# Spreading resistance of a flat circular contact

## Problem

A p-type silicon sample of resistivity $\rho$ = 1 Ω cm carries a flat circular contact of radius $a$ = 1 µm. Model the sample as a uniform, isotropic, ohmic half-space $z\ge0$, and the contact as an equipotential disc without interface resistance. The remaining surface is insulating, and the potential vanishes at infinity.

1. Find the resistance $R_1$ between the disc and infinity, and the disc potential $V_0$ for an injected current $I$ = 2 µA.
2. Find the resistance $R_2$ between two such discs whose centres are $s$ = 20 µm apart.

## Result

$$R_1=\frac{\rho}{4a},\qquad R_2\simeq\frac{\rho}{2a}-\frac{\rho}{\pi s},$$

the second formula holding to first order in $a/s$. For the model, $R_1$ = 2500 Ω, $V_0$ = 5 mV and $R_2$ ≈ 4840 Ω. As $s/a\to\infty$, $R_2$ tends to $\rho/(2a)$.

## Solution

**One contact.** Ohm's law $\mathbf J=-\nabla V/\rho$ and current conservation give $\nabla^2V=0$. With $r$ the distance from the disc's axis, introduce the orthogonal oblate spheroidal coordinates

$$r=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\xi\eta,$$

where $\xi\ge0$ and $0\le\eta\le1$. The disc is $\xi=0$ and the insulating surface is $\eta=0$. With axial symmetry, Laplace's equation becomes

$$\partial_\xi\left[(1+\xi^2)\,\partial_\xi V\right]+\partial_\eta\left[(1-\eta^2)\,\partial_\eta V\right]=0.$$

A function of $\xi$ alone is constant on the disc and sends no current through the insulating surface. For such a function $(1+\xi^2)\,dV/d\xi$ is constant, and the conditions $V(0)=V_0$, $V(\infty)=0$ give

$$V=V_0\left(1-\frac{2}{\pi}\arctan\xi\right).$$

By the uniqueness theorem this is the solution. On the disc, $dz=a\eta\,d\xi$ and $a\eta=\sqrt{a^2-r^2}$, so the injected current density is

$$J=-\frac1\rho\frac{\partial V}{\partial z}=\frac{2V_0}{\pi\rho\sqrt{a^2-r^2}}.$$

Its integral is

$$I=\int_0^aJ\,2\pi r\,dr=\frac{4aV_0}{\rho},$$

which proves $R_1=V_0/I=\rho/(4a)$. Numerically,

$R_1$ = (10000 Ω µm)/(4 × 1 µm) = 2500 Ω,

$V_0$ = 2 µA × 2500 Ω = 5 mV.

**Two contacts.** On the insulating surface $r=a\sqrt{1+\xi^2}$, so an isolated disc produces there

$$V=\frac{\rho I}{2\pi a}\arcsin\frac ar.$$

For $s>2a$, superpose two isolated-disc solutions carrying $+I$ and $-I$. Their sum $W$, with injected current density $J_W$, takes on the first disc the values

$$W=\frac{\rho I}{4a}-\frac{\rho I}{2\pi a}\arcsin\frac ad,$$

where $d$, the distance from the second centre, lies between $s-a$ and $s+a$.

The true solution $V$ has equipotential discs at $\pm U/2$, with $U=R_2I$. Green's reciprocity theorem, with integrals over both discs, gives

$$\int JW\,dA=\int J_WV\,dA=IU.$$

By the maximum principle, the true density $J$ is non-negative on the first disc. By antisymmetry the left side equals $2I\langle W\rangle$, where the brackets denote the mean over that disc weighted with $J$. Hence

$$R_2=\frac{\rho}{2a}-\frac{\rho}{\pi a}\left\langle\arcsin\frac ad\right\rangle.$$

The mean lies between the extreme values, so

$$\frac{\rho}{2a}-\frac{\rho}{\pi a}\arcsin\frac{a}{s-a}\le R_2\le\frac{\rho}{2a}-\frac{\rho}{\pi a}\arcsin\frac{a}{s+a}.$$

Both arcsines equal $a/s$ to first order, which proves the stated formula. Numerically,

$R_2$ ≈ 5000 Ω − 159 Ω = 4841 Ω,

within the bounds 4832 Ω and 4848 Ω. At this spacing the first-order interaction lowers the resistance below $\rho/(2a)$ by the fraction $2a/(\pi s)$ = 3.2 %.

Bounding the mean of $\arcsin(a/d)$ by its extreme values confines the true $R_2$ between two curves, plotted with the first-order formula against the spacing $s$ for $\rho$ = 1 Ω cm and $a$ = 1 µm. The bounds lie far apart when the discs nearly touch, but close in on the first-order curve as $s$ grows and differ by only 16 Ω at $s$ = 20 µm. All three curves rise towards $\rho/(2a)$, the resistance of two independent contacts in series.

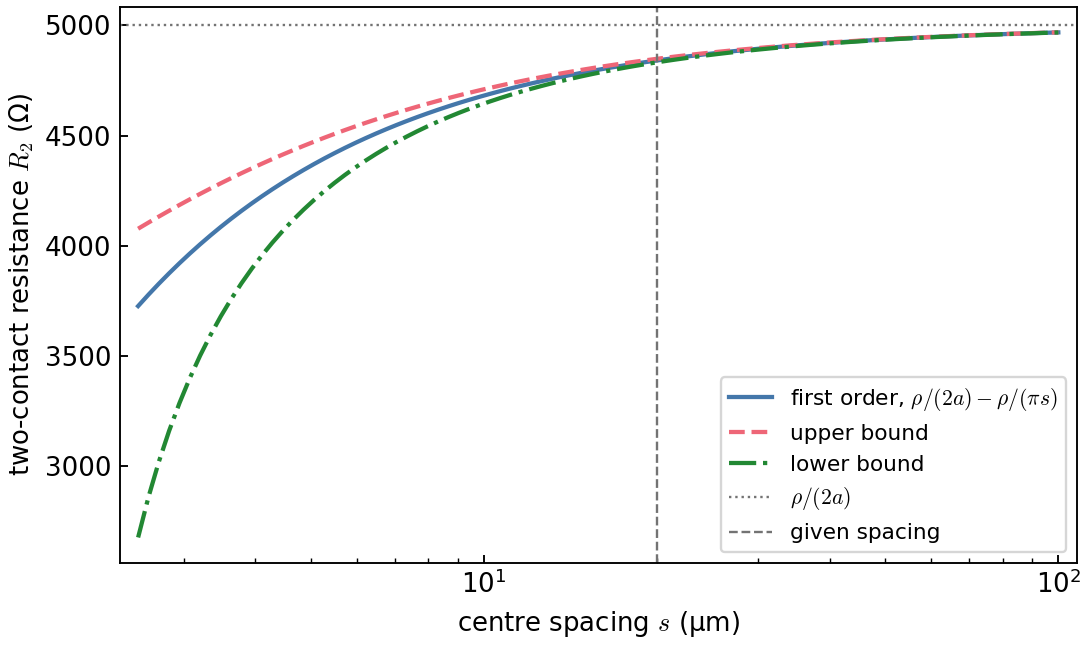

